Restricted Hartree–Fock puts both electrons of H₂ in one bonding orbital, at any bond length. Whether that solution is a minimum depends on the matrix $M$, the curvature of the energy under orbital rotations. Its eigenvalues, computed here in the minimal STO-3G basis, also reveal how much more two electrons repel on one atom than on neighbouring atoms.

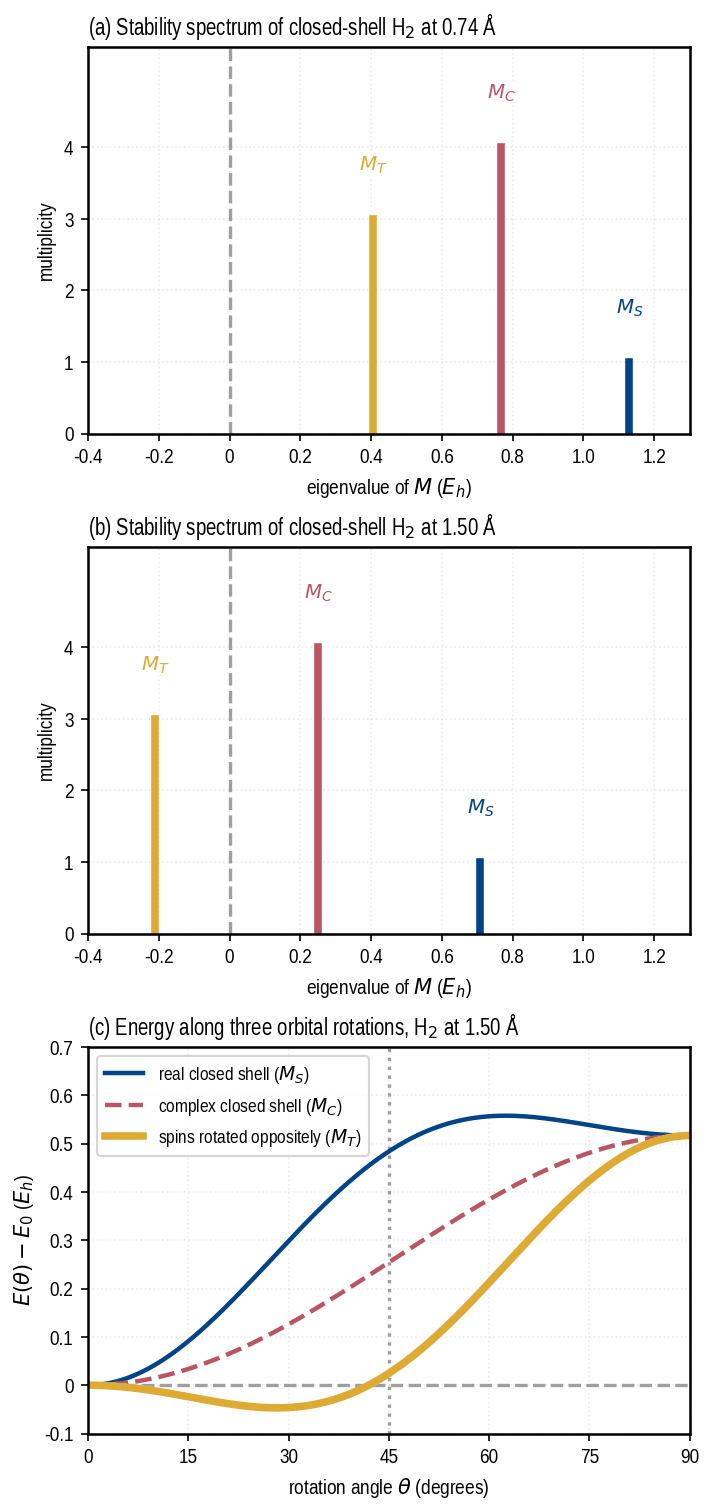

Three panels are stacked vertically. The upper two show eigenvalues of $M$ in hartree as vertical bars, whose heights give the multiplicities: yellow $M_T$ three, red $M_C$ four, blue $M_S$ one. A dashed grey line marks zero.

- **Panel (a), 0.74 Å:** all bars lie right of zero, at about 0.40 (yellow), 0.77 (red) and 1.13 (blue).
- **Panel (b), 1.50 Å:** the order is unchanged, but yellow has crossed to −0.21. Red stands at 0.25, blue at 0.71.
- **Panel (c), 1.50 Å:** energy relative to the closed shell, against a rotation angle from 0 to 90° that mixes the antibonding orbital into the bonding one. Solid blue climbs to a maximum near 62° and then dips slightly. Dashed red rises throughout. Thick yellow sinks to a shallow minimum near 28°, recrosses zero near 42° and climbs steeply. All three meet at 90°, where both electrons are antibonding. A dotted vertical line marks 45°.

**What it means**

On the dotted line, bonding and antibonding orbitals are mixed equally. For blue, both spins occupy the same localized orbital, $L$, mostly on one atom. For yellow, the spins rotate oppositely: one electron occupies $L$, the other its mirror image $R$. The one-electron energies are identical, so the vertical gap between blue and yellow is purely a difference in repulsion,

$$U-V=(LL|LL)-(LL|RR),$$

the same-site minus the neighbour-site repulsion. Red, with an imaginary mixing coefficient, spreads each electron evenly over both sites and passes exactly halfway between them.

The bars carry the same quantity. At every angle the blue–yellow gap is $(U-V)\sin^2 2\theta$, which starts as $4(U-V)\theta^2$. Each curve starts as $2\lambda\theta^2$, with $\lambda$ its eigenvalue, so neighbouring bars are spaced by exactly $U-V$. Panel (a) therefore gives

$$U-V\approx1.13-0.77=0.36\,E_h,$$

although no energy curve is drawn for that distance.

For 1.50 Å, measure the blue–yellow gap on the dotted line, then check it against the bar spacing in (b). The result is about a quarter larger than at 0.74 Å: stretching weakens the repulsion between sites more than that within one.

This widening supplies only a small part of yellow's move past zero. Most of it is a leftward shift that red and blue share, driven by the shrinking bonding–antibonding gap. Once delocalization gains so little, separating the spins lowers the energy, and the closed shell becomes a saddle. The minimal basis exaggerates the effect, but at 1.50 Å the lowest $M_T$ eigenvalue remains negative in cc-pVTZ.